\textbf{Student.} I have a phosphorus-implanted KrF resist line with propylene glycol methyl ether acetate trapped under the crust. When I heat it in vacuum, why shouldn't the crust pop at the boiling point of the solvent?

\textbf{Lecturer.} A boiling point belongs to a pressure. Let $T_b$ be the temperature at which the solvent's vapour pressure equals a reference pressure $p_0$. The crust breaks when the vapour pressure reaches a value $p$ set by the crust itself, and $p$ need not equal $p_0$.

Take a model line. The crust over it is a flat plate of uniform thickness $t$ and width $w$, long enough that its deflection depends on the coordinate across the line alone. Both long edges are clamped: they neither deflect nor rotate, and they transmit no in-plane force. A pocket of pure liquid solvent and its vapour lies beneath the whole width. The largest tensile stress the crust withstands is $\sigma_f$. With vacuum outside, the claim is
\begin{equation}
p=\frac{2\sigma_f t^2}{w^2},\qquad
\frac{1}{T_{\mathrm{pop}}}=\frac{1}{T_b}-\frac{R}{L}\ln\frac{p}{p_0}.
\label{result}
\end{equation}
Here $L$ is the molar heat of vaporisation, taken as constant and positive, and $R$ is the gas constant.

\textbf{Student.} I would like to see that twice, by methods that don't lean on each other.

\subsection*{First derivation: deflection and the vapour-pressure slope}

\textbf{Lecturer.} Let $x$ run across the line from $0$ to $w$, and let $u(x)$ be the deflection, positive outward. Write $q$ for the pressure difference across the crust, whatever its current value. The bending moment $M$ per unit length of line is positive when it puts the outer face in tension. For small slopes,
\begin{equation}
M=-D\,u'',\qquad M''=-q,\qquad D=\frac{E t^3}{12(1-\nu^2)},
\label{plate}
\end{equation}
with Young's modulus $E$ and Poisson's ratio $\nu$. Hence $D\,u''''=q$. The clamps require $u=u'=0$ at $x=0$ and at $x=w$.

The conditions at $x=0$ leave $u=qx^4/(24D)+c_3x^3+c_2x^2$. Those at $x=w$ give $c_3=-qw/(12D)$ and $c_2=qw^2/(24D)$, so
\begin{equation}
u=\frac{q\,x^2(w-x)^2}{24D},\qquad
u''=\frac{q}{12D}\left(6x^2-6wx+w^2\right).
\label{deflection}
\end{equation}

\textbf{Student.} The crust bulges most in the middle. Shouldn't it break there?

\textbf{Lecturer.} Stress follows curvature, not deflection. The quadratic in $u''$ has its one turning point at the centre, so we compare the centre with the edges. The curvature is $-qw^2/(24D)$ at the centre and $qw^2/(12D)$ at each edge. The edge has twice the magnitude.

At height $z$ above the midplane the strain across the line is $-zu''$. The length of the line suppresses strain along it, so the stress across the line is
\begin{equation}
\sigma=-\frac{E}{1-\nu^2}\,z\,u''=-\frac{12D}{t^3}\,z\,u''.
\label{stress}
\end{equation}
At the edge $u''$ is positive, so the tension peaks on the inner face, $z=-t/2$:
\begin{equation}
\sigma_{\max}=\frac{6D}{t^2}\,\frac{qw^2}{12D}=\frac{qw^2}{2t^2}.
\label{smax}
\end{equation}
The stress along the line is $\nu\sigma$, which is smaller for $0\le\nu\le 1/2$. Setting $\sigma_{\max}=\sigma_f$ gives the breaking difference $q=p=2\sigma_f t^2/w^2$.

\textbf{Student.} Where did the stiffness go?

\textbf{Lecturer.} A stiffer crust curves less under the same load, but carries more stress per unit curvature. The factor $D$ cancels in (\ref{smax}).

Now the solvent. Let $P(T)$ be its vapour pressure. The Clapeyron equation for coexisting liquid and vapour, with molar volumes $v_l$ and $v_g$, is
\begin{equation}
\frac{dP}{dT}=\frac{L}{T(v_g-v_l)}.
\label{clapeyron}
\end{equation}
Set $v_l=0$ and treat the vapour as ideal, $v_g=RT/P$. Then
\begin{equation}
\frac{d\ln P}{dT}=\frac{L}{RT^2},\qquad
\ln\frac{P(T)}{p_0}=\frac{L}{R}\left(\frac{1}{T_b}-\frac{1}{T}\right),
\label{integrated}
\end{equation}
where the integral starts at $P(T_b)=p_0$. Since $L$ is positive, $P$ rises with $T$. Outside there is vacuum, so the pressure difference is $P$ itself. Start cold, with $P<p$, and heat: the crust breaks when $P(T_{\mathrm{pop}})=p$. Solving (\ref{integrated}) for $1/T_{\mathrm{pop}}$ gives (\ref{result}).

\subsection*{Second derivation: least work and chemical potentials}

\textbf{Student.} If you solve the plate equation again in other variables, I won't count it.

\textbf{Lecturer.} This time I never find the deflection, and I never use a slope of the vapour-pressure curve.

Cut the crust along its midline and measure $s$ from there, $-w/2\le s\le w/2$. By symmetry the cut carries no shear force, but it carries an unknown moment $m$. The pressure on the piece between the cut and $s$ has resultant $qs$ and lever arm $s/2$. Moment balance gives
\begin{equation}
M(s)=m-\frac{qs^2}{2}.
\label{moment}
\end{equation}
Balance alone cannot fix $m$. For a linear elastic body on immovable supports, the theorem of least work says that the unknown moment minimises the elastic energy written in terms of moments:
\begin{equation}
U(m)=\frac{1}{2D}\int_{-w/2}^{w/2}M(s)^2\,ds,\qquad
\frac{dU}{dm}=\frac{1}{D}\left(mw-\frac{qw^3}{24}\right)=0.
\label{leastwork}
\end{equation}
The second derivative, $w/D$, is positive, so this is a minimum. It gives $m=qw^2/24$ at the centre and
\begin{equation}
M(\pm w/2)=\frac{qw^2}{24}-\frac{qw^2}{8}=-\frac{qw^2}{12}
\label{edge}
\end{equation}
at the clamps. The negative sign puts the inner face in tension there.

For a stress linear in $z$ with no net in-plane force, write $\sigma=kz$. Its moment is $kt^3/12=M$, so the stress at a face has magnitude $6|M|/t^2$. At the clamp this is $qw^2/(2t^2)$. Equating it to $\sigma_f$ returns $p=2\sigma_f t^2/w^2$.

\textbf{Student.} And the temperature, without Clapeyron?

\textbf{Lecturer.} Compare molar chemical potentials. At pressure $p_0$, let $\Delta h$ and $\Delta s$ be the molar enthalpy and entropy of the vapour minus those of the liquid. We take $\Delta h=L$ at all temperatures between $T_b$ and $T_{\mathrm{pop}}$. Because $d\Delta s/dT=(1/T)\,d\Delta h/dT=0$, the entropy difference is constant too. The phases coexist at $T_b$ and $p_0$, so $L-T_b\Delta s=0$ and $\Delta s=L/T_b$.

Now change the pressure from $p_0$ to $P$ at fixed $T$. The ideal vapour gains $RT\ln(P/p_0)$. The liquid, with zero molar volume, gains nothing. Thus
\begin{equation}
\mu_g-\mu_l=L\left(1-\frac{T}{T_b}\right)+RT\ln\frac{P}{p_0}.
\label{mu}
\end{equation}
In the pocket this difference is zero. At popping, $P=p$ and $T=T_{\mathrm{pop}}$. Division by $LT_{\mathrm{pop}}$ gives
\begin{equation}
\frac{1}{T_{\mathrm{pop}}}-\frac{1}{T_b}+\frac{R}{L}\ln\frac{p}{p_0}=0,
\label{second}
\end{equation}
which is (\ref{result}) again.

\subsection*{What each route assumes}

\textbf{Student.} Which premises do the routes share, and which are their own?

\textbf{Lecturer.} They share the model:
\begin{itemize}
\item The crust is a thin, uniform, linear elastic plate without initial stress. It is clamped as stated, and its $\sigma_f$, $t$ and $w$ do not change with temperature.
\item Slopes are small, the bending moment is proportional to the curvature, and the stress across the line is linear through the thickness.
\item The pocket holds pure solvent and no other gas. Some liquid remains until the crust breaks, and heating is slow enough for the two phases to stay in equilibrium.
\item The vapour is ideal, the liquid's molar volume is set to zero, and the outside pressure is zero.
\end{itemize}

The first route integrates the plate equation with four edge conditions. For the solvent, it needs coexistence along the whole curve from $T_b$ to $T_{\mathrm{pop}}$, with constant $L$ on that curve.

The second route uses mirror symmetry about the midline and the theorem of least work. For the solvent, it needs equilibrium at the two end states and constant $\Delta h$ at $p_0$. When $T_{\mathrm{pop}}>T_b$, that means extending the liquid's properties at $p_0$ above its boiling point.

\textbf{Student.} My solvent may be dissolved in the resist rather than sitting in a pure pocket.

\textbf{Lecturer.} Then change that premise. If the solvent has a constant activity $a<1$, its chemical potential gains $RT\ln a$. Equation (\ref{mu}) then contains $\ln[P/(ap_0)]$, and the popping condition becomes
\begin{equation}
\frac{1}{T_{\mathrm{pop}}}=\frac{1}{T_b}-\frac{R}{L}\ln\frac{p}{a\,p_0}.
\label{activity}
\end{equation}
The right side is smaller than before. As long as it stays positive, the crust pops at a higher temperature.

\subsection*{A model line in numbers}

\textbf{Student.} Give me a case I can check.

\textbf{Lecturer.} Let the line be 1000~nm wide and the crust 60~nm thick, with an assumed fracture stress of 40~MPa. For the solvent, use an assumed boiling point of 420~K at $p_0=$ 100~kPa and an assumed heat of vaporisation of 45~kJ/mol. The results belong to this model, not to a measured resist or solvent.

The breaking pressure is 288~kPa, and (\ref{result}) gives $T_{\mathrm{pop}}=$ 458~K. That is above $T_b$, because the crust holds more than $p_0$.

\textbf{Student.} So $T_b$ is at least a safe lower limit?

\textbf{Lecturer.} No. Double the width and keep everything else. The breaking pressure falls by a factor of four, to 72~kPa, and the crust pops at 410~K, below $T_b$. The crossover lies where $p=p_0$:
\begin{equation}
w_b=t\sqrt{\frac{2\sigma_f}{p_0}},
\label{crossover}
\end{equation}
here 1700~nm. A wider line pops below $T_b$ and a narrower one above it.

The popping temperature falls as the line widens, steeply at first and then more gently, and crosses $T_b$ at $w_b$. The curve is $T_{\mathrm{pop}}$ from (\ref{result}) against the width $w$, with vacuum outside and with $t=$ 60~nm, $\sigma_f=$ 40~MPa, $T_b=$ 420~K at $p_0=$ 100~kPa, and $L=$ 45~kJ/mol held fixed.

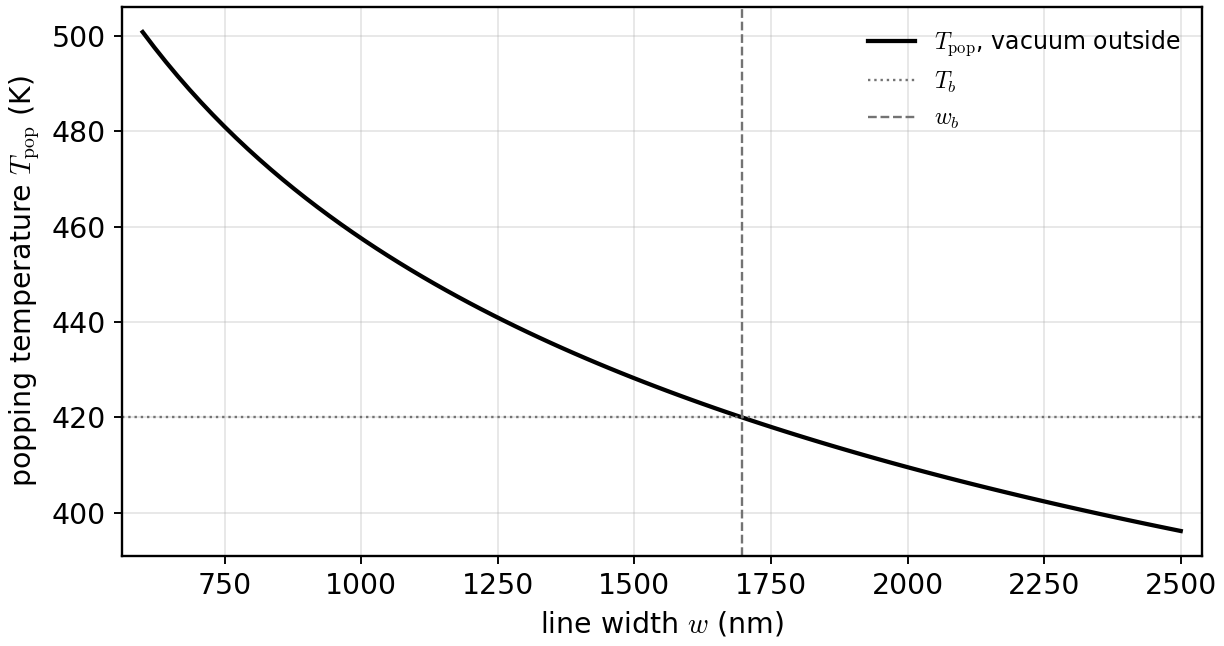

\textbf{Student.} And if I heat the original line with $p_0$ outside instead of vacuum?

\textbf{Lecturer.} The crust still breaks at the pressure difference $p$, so the vapour must reach $p+p_0$. Replace $p$ by $p+p_0$ inside the logarithm, and the popping temperature becomes 469~K.

\textbf{Student.} How closely must I know the width in the vacuum case?

\textbf{Lecturer.} Differentiate (\ref{result}) with $p\propto w^{-2}$:
\begin{equation}
\frac{dT_{\mathrm{pop}}}{dw}=-\frac{2RT_{\mathrm{pop}}^2}{Lw}.
\label{sensitivity}
\end{equation}
For the original line, to first order, a width larger by one percent lowers the popping temperature by 0.77~K.